\section*{Least-squares tensor hypercontraction and interpolative separable density fitting}

\subsection*{Conventions and premises}

Let $\varphi_1,\dots,\varphi_N$ be real basis functions with square-integrable products $\varphi_p\varphi_q$. Atomic units are used, and the two-electron integrals, assumed finite, are written in charge-cloud order,
\begin{equation}
(pq|rs)=\iint \frac{\varphi_p(\mathbf r)\varphi_q(\mathbf r)\,\varphi_r(\mathbf r')\varphi_s(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r' .
\end{equation}
For two functions $f,g$ the symbol $(f|g)$ denotes the same double integral with $f(\mathbf r)g(\mathbf r')$ in the numerator. Points $\mathbf r_1,\dots,\mathbf r_M$ are fixed, and the collocation matrix is $X_{pP}=\varphi_p(\mathbf r_P)$. Lower-case indices run over basis functions, capital indices over points. The symbol $\circ$ denotes the elementwise product and $\|\cdot\|$ the Frobenius norm. Define
\begin{equation}
S_{PQ}=\Big(\sum_p X_{pP}X_{pQ}\Big)^2,\qquad
E_{PQ}=\sum_{pqrs}X_{pP}X_{qP}\,(pq|rs)\,X_{rQ}X_{sQ},
\end{equation}
and let $S$ be nonsingular.

\subsection*{Statement}

\textbf{(a) Optimal core matrix.} Among all real $M\times M$ matrices $Z$, the squared error
\begin{equation}
\Delta(Z)=\sum_{pqrs}\Big[(pq|rs)-\sum_{PQ}X_{pP}X_{qP}Z_{PQ}X_{rQ}X_{sQ}\Big]^2
\end{equation}
has the unique minimiser
\begin{equation}
Z=S^{-1}ES^{-1}.
\end{equation}

\textbf{(b) Identity with density fitting.} Let $\zeta_1,\dots,\zeta_M$ minimise
\begin{equation}
\sum_{pq}\int\Big[\varphi_p(\mathbf r)\varphi_q(\mathbf r)-\sum_P X_{pP}X_{qP}\,\zeta_P(\mathbf r)\Big]^2d\mathbf r .
\end{equation}
Then $\zeta_P(\mathbf r_Q)=\delta_{PQ}$ for the continuous representatives when the basis functions are continuous, and the matrix in (a) is
\begin{equation}
Z_{PQ}=(\zeta_P|\zeta_Q).
\end{equation}

\textbf{(c) Exchange.} With $K_{pq}=\sum_{rs}(pr|qs)D_{rs}$, the factorised integrals give
\begin{equation}
K^{\mathrm{fit}}=X\,\big[Z\circ(X^{T}DX)\big]\,X^{T}.
\end{equation}
For given $X$, $Z$ and $D$, and for $M$ proportional to $N$, its evaluation takes a number of multiplications cubic in $N$.

\subsection*{Proof of (a)}

Collect the integrals in the symmetric $N^2\times N^2$ matrix $V_{pq,rs}=(pq|rs)$, and the products of collocation values in the $N^2\times M$ matrix $A_{pq,P}=X_{pP}X_{qP}$. The double sum in the overlap of two columns of $A$ separates:
\begin{equation}
(A^TA)_{PQ}=\sum_{pq}X_{pP}X_{qP}X_{pQ}X_{qQ}
=\Big(\sum_pX_{pP}X_{pQ}\Big)\Big(\sum_qX_{qP}X_{qQ}\Big)=S_{PQ}.
\end{equation}
Also $A^TVA=E$, and $\Delta(Z)=\|V-AZA^T\|^2$. As a nonsingular Gram matrix, $S$ is positive definite. The columns of $A$ are symmetric in $p,q$ and hence lie in a space of dimension $N(N+1)/2$. Nonsingularity of $S$ therefore requires $M\le N(N+1)/2$.

Set $Z=S^{-1}ES^{-1}$ and $R=V-AZA^T$. Then
\begin{equation}
A^TRA=E-SZS=0 .
\end{equation}
Any other candidate is $Z+Y$ with $Y\neq0$. Expansion of the norm gives
\begin{equation}
\Delta(Z+Y)=\|R\|^2-2\operatorname{tr}\big(R^TAYA^T\big)+\|AYA^T\|^2 .
\end{equation}
By cyclic permutation the middle trace is $\operatorname{tr}[(A^TRA)^TY]$, which vanishes. The last term is
\begin{equation}
\|AYA^T\|^2=\operatorname{tr}(SY^TSY)=\|S^{1/2}YS^{1/2}\|^2>0,
\end{equation}
because $S^{1/2}$ is invertible. Thus $\Delta(Z+Y)>\Delta(Z)$, which proves both minimality and uniqueness.

The choice $Y=-Z$ yields the minimum itself. Since $V$ is symmetric, so are $E$ and $Z$, and
\begin{equation}
\Delta(Z)=\|V\|^2-\operatorname{tr}(SZSZ)=\|V\|^2-\operatorname{tr}(EZ).
\end{equation}

\subsection*{Proof of (b)}

At a fixed $\mathbf r$, let $b(\mathbf r)$ be the vector with components $b_{pq}=\varphi_p(\mathbf r)\varphi_q(\mathbf r)$, and let $\zeta(\mathbf r)$ be the vector of the $M$ unknown values. The integrand summed over $p,q$ is $\|b-A\zeta\|^2$. Completing the square gives
\begin{equation}
\|b-A\zeta\|^2=\|b\|^2-b^TAS^{-1}A^Tb+(\zeta-S^{-1}A^Tb)^TS(\zeta-S^{-1}A^Tb).
\end{equation}
The last term is nonnegative and vanishes at one vector alone. The integral is therefore minimised by taking that vector at each $\mathbf r$, uniquely up to a set of measure zero:
\begin{equation}
\zeta_P(\mathbf r)=\sum_Q(S^{-1})_{PQ}\sum_{pq}X_{pQ}X_{qQ}\varphi_p(\mathbf r)\varphi_q(\mathbf r)
=\sum_Q(S^{-1})_{PQ}\Big(\sum_pX_{pQ}\varphi_p(\mathbf r)\Big)^2 .
\end{equation}
These functions are finite combinations of basis products, hence square integrable. At $\mathbf r=\mathbf r_Q$ the vector $b$ is column $Q$ of $A$, so $\zeta(\mathbf r_Q)$ is column $Q$ of $S^{-1}A^TA=1$. This is the interpolation property.

Insert the first form of $\zeta_P$ into the Coulomb integral. The sums are finite and can be taken outside:
\begin{equation}
(\zeta_P|\zeta_Q)=\sum_{P'Q'}(S^{-1})_{PP'}\Big[\sum_{pqrs}X_{pP'}X_{qP'}(pq|rs)X_{rQ'}X_{sQ'}\Big](S^{-1})_{Q'Q}.
\end{equation}
The bracket is $E_{P'Q'}$, so the right-hand side is $(S^{-1}ES^{-1})_{PQ}=Z_{PQ}$. Fitting the products and then integrating gives the same matrix as fitting the integrals directly.

\subsection*{Proof of (c)}

In $(pr|qs)$ the first pair $p,r$ belongs to point $P$ and the second pair $q,s$ to point $Q$. Therefore
\begin{equation}
K^{\mathrm{fit}}_{pq}=\sum_{PQ}X_{pP}\,Z_{PQ}\Big(\sum_{rs}X_{rP}D_{rs}X_{sQ}\Big)X_{qQ}.
\end{equation}
The parenthesis is $(X^TDX)_{PQ}$ and multiplies $Z_{PQ}$ element by element, which is the stated formula.

The product $X^TD$ takes $N^2M$ multiplications, and its product with $X$ takes $NM^2$. The elementwise product takes $M^2$. The two outer products take $NM^2$ and $N^2M$. The total is
\begin{equation}
2NM(N+M)+M^2=2c(1+c)N^3+c^2N^2\qquad(M=cN),
\end{equation}
which is cubic in $N$ for fixed $c$. The construction of $Z$ is not part of this count.

\subsection*{Illustration: four hydrogen atoms in STO-3G}

Four atoms lie on a line at $\mathbf R_1,\dots,\mathbf R_4$ with a given spacing of 1.8 bohr. Each carries one contracted function,
\begin{equation}
\varphi_p(\mathbf r)=\sum_{k=1}^3c_k\Big(\frac{2\alpha_k}{\pi}\Big)^{3/4}e^{-\alpha_k|\mathbf r-\mathbf R_p|^2},
\end{equation}
with the following given basis parameters.

\begin{center}
\begin{tabular}{ccc}
$k$ & $\alpha_k$ (bohr$^{-2}$) & $c_k$\\ \hline
1 & 3.42525091 & 0.15432897\\
2 & 0.62391373 & 0.53532814\\
3 & 0.16885540 & 0.44463454
\end{tabular}
\end{center}

\textbf{Integrals.} By the Gaussian product theorem, two normalised primitives with exponents $\alpha,\beta$ and centres $\mathbf A,\mathbf B$ multiply to a Gaussian of exponent $u=\alpha+\beta$, centre $\mathbf U=(\alpha\mathbf A+\beta\mathbf B)/u$ and charge
\begin{equation}
q=\Big(\frac{2\sqrt{\alpha\beta}}{u}\Big)^{3/2}\exp\!\Big(-\frac{\alpha\beta}{u}|\mathbf A-\mathbf B|^2\Big).
\end{equation}
For a second such product with $u',\mathbf U',q'$, the vector between two points drawn from the normalised Gaussians is itself Gaussian, with exponent $\mu=uu'/(u+u')$. The mean inverse distance is the potential of a unit Gaussian charge of exponent $\mu$, so the primitive integral is
\begin{equation}
qq'\,\frac{\operatorname{erf}(\sqrt{\mu}\,L)}{L},\qquad L=|\mathbf U-\mathbf U'|,
\end{equation}
with the limit $2qq'\sqrt{\mu/\pi}$ at $L=0$. Contraction with the $c_k$ gives $V$.

\textbf{Fit.} The points are the four nuclei and the three bond midpoints, numbered along the chain. Hence $N=4$ and $M=7$, while there are ten distinct products. The smallest eigenvalue of $S$ is 0.00328 bohr$^{-6}$, so $S$ is nonsingular. The formula $Z=S^{-1}ES^{-1}$ gives $Z_{11}=$ 2.59 and $Z_{12}=$ 5.38 in atomic units. The relative error of the whole integral tensor is
\begin{equation}
\frac{\|V-AZA^T\|}{\|V\|}=\text{0.0376} .
\end{equation}

How do the fitting functions of part (b) tell the seven points apart? The plot shows $\zeta_1$, $\zeta_2$ and $\zeta_3$ on the line from the first nucleus to the last, at the fixed spacing of 1.8 bohr, with the positions of the points marked on the zero line. Each function equals 1 at its own point and vanishes at the other six, while between the points it varies continuously.

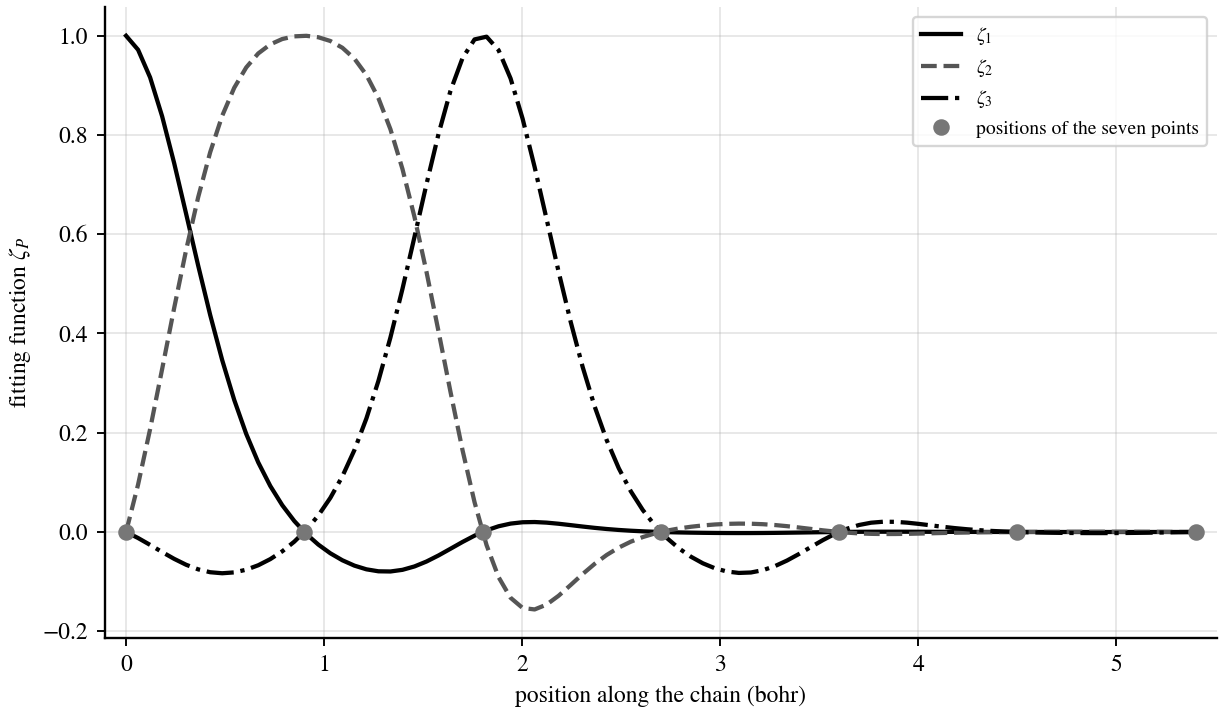

\textbf{Exchange.} As an assumed trial state, two doubly occupied orbitals span $\varphi_1+\varphi_2$ and $\varphi_3+\varphi_4$. With $O_{pq}=\int\varphi_p\varphi_q\,d\mathbf r$ and the coefficient matrix $C$ of these two sums, the spin-summed density matrix is
\begin{equation}
D=2C(C^TOC)^{-1}C^T,\qquad
C^T=\begin{pmatrix}1&1&0&0\\0&0&1&1\end{pmatrix}.
\end{equation}
The exchange energy of this closed-shell determinant is $-\tfrac14\operatorname{tr}(DK)$. The full four-index sum and the factorised formula give, in hartree:

\begin{center}
\begin{tabular}{lcc}
Quantity & Full integrals & Factorised\\ \hline
$K_{11}$ & 1.108 & 1.118\\
$K_{12}$ & 0.8835 & 0.8848\\
$\tfrac14\operatorname{tr}(DK)$ & 1.308 & 1.323
\end{tabular}
\end{center}

For this state and these seven points, the magnitudes of the two exchange energies differ by 1.16 percent of the value from the full integrals.